THE PRESSURE THAT TAKES OUT WAFER BOW
Comments beside one line of plate theory

The line: "A thin circular wafer of radius R and bending stiffness D, supported at its rim, has its central bow b cancelled by the uniform pressure p* = 64 D (1 + ν) b / ((5 + ν) R⁴)."

[1] Beside "a thin circular wafer"
The case is a c-plane sapphire wafer of diameter 50 mm and thickness h = 430 µm with a GaN epilayer on its convex face. The given bow is b = 50 µm and the given polishing pressure is 20 kPa. The concave face looks towards a flat, rigid, frictionless carrier and touches it at the rim. The pad presses on the convex face, and its pressure is taken as uniform. The symbol p stands for the net pressure towards the carrier, so any counter-pressure in the gap has already been subtracted.

The premises are those of linear thin-plate theory: small slopes, normals that stay straight and perpendicular to the mid-surface, no membrane forces from stretching, and a normal stress σ_z across the thickness that is neglected at every depth.

[2] Beside "bow"
Let r be the distance from the axis and ρ = r/R. The free wafer stands above its rim plane by

g₀ = b (1 − ρ²).

This shape follows from a uniform epilayer. Let the layer carry a compressive force F per unit length, equal in all in-plane directions. Acting at the distance h/2 from the mid-surface, it supplies the same bending moment per unit length, m = F h/2, in every direction. The free wafer answers with a uniform curvature 2b/R² whose elastic moment balances m:

m = 2 D (1 + ν) b / R².

A uniform curvature at small slope is a paraboloid, which is g₀. The model gives the epilayer a force but no bending stiffness of its own, so D belongs to the sapphire.

[3] Beside "cancelled": what is being solved for
Let w(r) be the displacement towards the carrier caused by p, with w(R) = 0. The gap under pressure is g = g₀ − w. The central bow is cancelled when w(0) = b.

A positive moment stretches the face that looks towards the carrier. The total radial moment per unit length is the sum of three parts: m from the epilayer, −m from the free bow, and the part due to w. The first two cancel, which leaves

M = −D (w″ + ν w′/r).

The epilayer therefore sets b but appears neither in the plate equation for w nor in its rim condition.

[4] Beside "bending stiffness D"
Let z run from the mid-surface towards the carrier. The bending strains are ε_r = −z w″ and ε_θ = −z w′/r. Neglecting σ_z throughout the thickness, as premised in [1], gives

C13 (ε_r + ε_θ) + C33 ε_z = 0.

Eliminating ε_z from the radial stress gives σ_r = Q11 ε_r + Q12 ε_θ, with

Q11 = C11 − C13²/C33,
Q12 = C12 − C13²/C33.

The integral of z² through the thickness is h³/12. Comparing ∫ z σ_r dz with the moment in [3] yields

D = Q11 h³/12,  ν = Q12/Q11.

The compiled values are C11 = 497.4 GPa (Liu 2023), and C12 = 162.8 GPa, C13 = 116 GPa and C33 = 500.9 GPa (Oses 2018). The constant C14 is assumed to be zero, which makes the model plate isotropic in its plane. The results are Q11 = 471 GPa, ν = 0.289 and D = 3.12 N m. These and all pressures below are values of this model plate.

[5] Beside the missing step: the general solution
For an axisymmetric load the plate equation is D ∇⁴w = p, with ∇²w = (1/r)(r w′)′. Since ∇²r⁴ = 16 r² and ∇²r² = 4, the term p r⁴/(64 D) satisfies the equation. The homogeneous solutions are 1, r², ln r and r² ln r. A finite deflection at the centre excludes ln r. The term r² ln r belongs to a concentrated force at the centre, which is absent here. What remains is

w = A + B r² + s r⁴,  s = p/(64 D).

Two constants are left, and the rim must supply two conditions.

[6] WRONG ATTEMPT: the following argument gives a wrong pressure
(a) The rim rests on the carrier, so w(R) = 0.
(b) The rim is held by the carrier, so w′(R) = 0.
(c) Condition (b) gives B = −2 s R², and (a) then gives A = s R⁴. Hence w = p (R² − r²)²/(64 D).
(d) At the centre w(0) = p R⁴/(64 D). Setting this equal to b gives p = 64 D b/R⁴.
(e) For the sapphire wafer the answer is 25.5 kPa. This exceeds the polishing pressure of 20 kPa, so the centre would not reach the carrier.

The value in (e) and the conclusion drawn from it are both wrong.

[7] Beside (c): the symptom
Put the displacement from (c) into the moment formula of [3]. At the rim w′ = 0 and w″ = p R²/(8 D), so

M(R) = −p R²/8.

At the pressure found in (e) this moment has the magnitude 2.00 N m per metre of rim. Something outside the wafer would have to exert it. A frictionless carrier touching the rim along a line exerts a normal force there, and a force through the rim line has no moment about that line. The solution demands a load that the support cannot provide.

The shape shows the same fault. Under the wrong pressure the gap would be

g = b (1 − ρ²) − b (1 − ρ²)² = b ρ² (1 − ρ²).

Its slope at the rim is −2b/R, the slope of the free wafer. The rim would not have turned at all, although nothing in the setting prevents it from turning.

[8] Beside (b): the faulty line
"Held" has been given two meanings. The carrier fixes the height of the rim, which is (a). It does not fix the angle of the rim, which is (b). Line (b) describes a clamped edge. A supported edge is free to turn, and its second condition concerns the moment:

M(R) = 0, that is, w″(R) + ν w′(R)/R = 0.

The algebra in (c) and (d) follows correctly from (a) and (b), so repeating it does not uncover the mistake.

[9] Beside the formula: the mended derivation
From w = A + B r² + s r⁴,

w′/r = 2B + 4 s r²,
w″ = 2B + 12 s r².

The moment condition at r = R becomes

2B (1 + ν) + 4 s R² (3 + ν) = 0,

so that

B = −2 s R² (3 + ν)/(1 + ν).

The height condition gives A = −B R² − s R⁴, hence

A = s R⁴ [(6 + 2ν)/(1 + ν) − 1] = s R⁴ (5 + ν)/(1 + ν).

The complete displacement is

w = (p/(64 D)) (R² − r²) [R² (5 + ν)/(1 + ν) − r²].

At the centre

w(0) = p R⁴ (5 + ν)/(64 D (1 + ν)).

Setting w(0) = b gives

p* = 64 D (1 + ν) b / ((5 + ν) R⁴).

For the sapphire wafer p* = 6.22 kPa, which is below the polishing pressure.

[10] Beside "supported": the force at the rim
The shear force per unit length at radius r is D (∇²w)′ in magnitude. Here ∇²w = 4B + 16 s r², so the shear force is 32 D s r = p r/2. At the rim it is p R/2, and over the circumference it adds up to π R² p, the whole load. The carrier thus pushes on the wafer and is nowhere required to pull. The support assumed in [1] can deliver this force.

[11] Beside (5 + ν)/(1 + ν): where the factor comes from
Start from the clamped solution and remove its rim moment −p R²/8 by adding the opposite moment, +p R²/8. A uniform moment M₀ bends the plate into a paraboloid with central displacement

M₀ R²/(2 D (1 + ν)).

With M₀ = p R²/8 this is p R⁴/(16 D (1 + ν)), which is 4/(1 + ν) times the clamped deflection. The sum of both parts is

1 + 4/(1 + ν) = (5 + ν)/(1 + ν)

times the clamped deflection. The 1 comes from bending with the rim angle fixed, and the 4/(1 + ν) comes from letting the rim turn.

[12] Beside "M(R) = 0": the same result without imposing it
The rim condition also follows from the minimum of the potential energy

E = π D ∫ [(w″ + w′/r)² − 2(1 − ν) w″ w′/r] r dr − 2π p ∫ w r dr,

with both integrals from 0 to R. Take w = α (1 − ρ²) + β (1 − ρ⁴), which has zero height at the rim and leaves the rim angle free. With q = p R⁴/D, integration gives

E R²/(π D) = 4(1 + ν) α² + 16(1 + ν) α β + (80/3 + 16ν) β² − q (α/2 + 2β/3).

The derivatives with respect to α and β vanish when

8(1 + ν) α + 16(1 + ν) β = q/2,
16(1 + ν) α + (160/3 + 32ν) β = 2q/3.

Subtract the second equation from twice the first: −(64/3) β = q/3, so β = −q/64. The first equation then gives α = q/(16(1 + ν)) + q/32. The central deflection is

α + β = (q/64) (5 + ν)/(1 + ν),

in agreement with [9]. The quadratic form is positive definite for ν > −1, because its leading coefficient and the determinant of its second derivatives, (512/3)(1 + ν), are both positive. The stationary point is therefore a minimum. No moment condition was imposed: minimisation with a free rim angle produces it.

[13] Beside "cancelled": first contact
Write k = (1 + ν)/(5 + ν). For a pressure p up to p* the gap is

g = b (1 − ρ²) [1 − (p/p*)(1 − k ρ²)].

For 0 ≤ ν ≤ 1/2, k lies between 0 and 1, so 1 − k ρ² is positive and has its largest value, 1, at the centre. For p < p* the bracket is positive everywhere, and the wafer touches nowhere inside its rim. At p = p* the bracket vanishes at ρ = 0. The centre is thus the first interior point to touch, and p* is the pressure at which it does so. Beyond p* the carrier pushes back inside the rim, and this force is absent from the plate equation in [5].

[14] Beside "cancelled" again: the gap that remains
At p = p* the gap is

g = b k ρ² (1 − ρ²).

The product ρ² (1 − ρ²) has its maximum 1/4 at ρ² = 1/2. The largest remaining gap is therefore b k/4, or 3.05 µm for the sapphire wafer, at a radius of 17.7 mm. The central bow is zero, but the wafer is not flat.

With its rim free to turn, the wafer comes down to the carrier at the centre and keeps only a shallow ring-shaped gap, whereas a clamped rim under the same pressure would leave the centre 37.8 µm above the carrier. The curves give the gap g against r for the sapphire wafer with b = 50 µm, first without pressure and then at p* = 6.22 kPa for each rim condition.

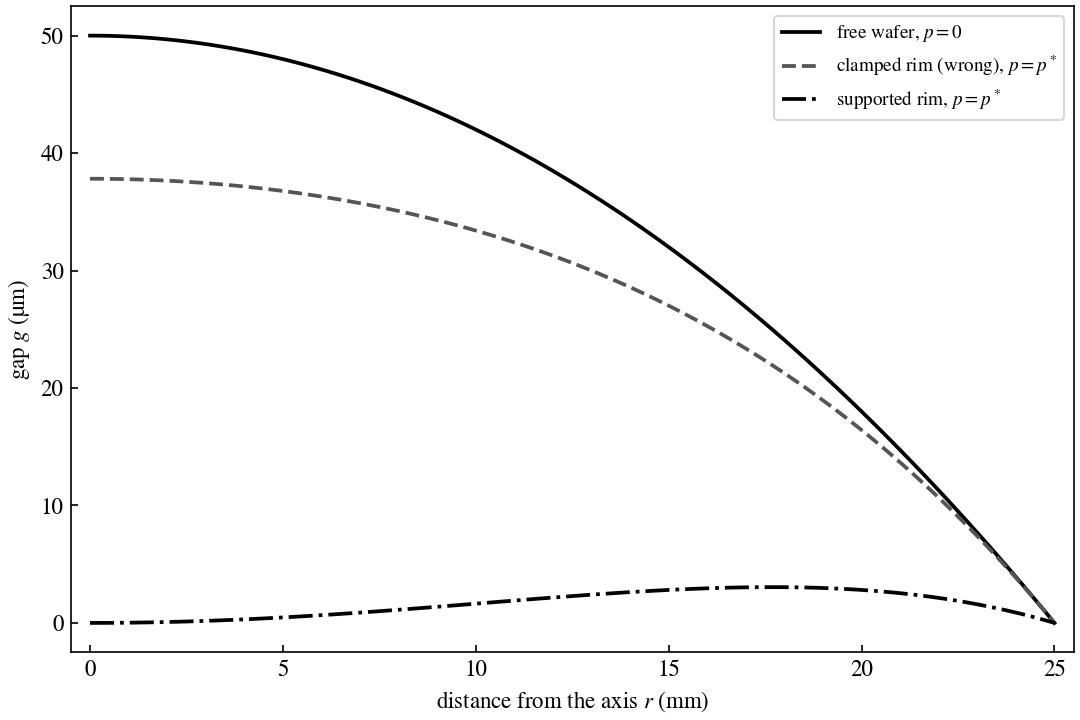

No uniform pressure applied to a rim-supported wafer can flatten the paraboloid at all radii. Complete flattening requires w = g₀, and ∇⁴g₀ = 0 means p = 0. It also requires the rim moment m from [2], here 0.643 N m per metre, which the carrier does not exert.

[15] Beside the result: the size of the error
The wrong pressure divided by the right one is

(5 + ν)/(1 + ν) = 1 + 4/(1 + ν).

Thickness, radius, bow and the overall scale of the elastic constants have cancelled. The ratio falls from 5 at ν = 0 to 11/3 at ν = 1/2 and equals 4 at ν = 1/3. For the sapphire model it is 4.10.

For the wafer described in [1]:

Clamped rim (wrong): 25.5 kPa
Supported rim: 6.22 kPa
Excess: 19.3 kPa
Polishing pressure: 20 kPa

The polishing pressure lies between the two results, so the slip reverses the conclusion. With the supported rim, the centre meets the carrier when the rising load has reached 31.1 percent of the polishing pressure.

The same error appears in a limit on incoming bow. Solving for the bow that the polishing pressure just cancels gives 161 µm for the supported rim and 39.2 µm for the clamped one. Within the linear model, a limit based on the clamped formula rejects every wafer whose bow lies between these values, although the load would bring its centre to the carrier.

[16] Beside (b), once more: the rotation that was forbidden
Differentiating w in [9] and inserting p = p* gives the change of rim slope,

|w′(R)| = 8 b/((5 + ν) R).

For the sapphire wafer this is 0.00303 rad. The free rim slope is 2b/R, so the pressure removes the fraction 4/(5 + ν) of it, here 0.756. Line (b) sets this rotation to zero and thereby raises the calculated pressure by the factor in [15].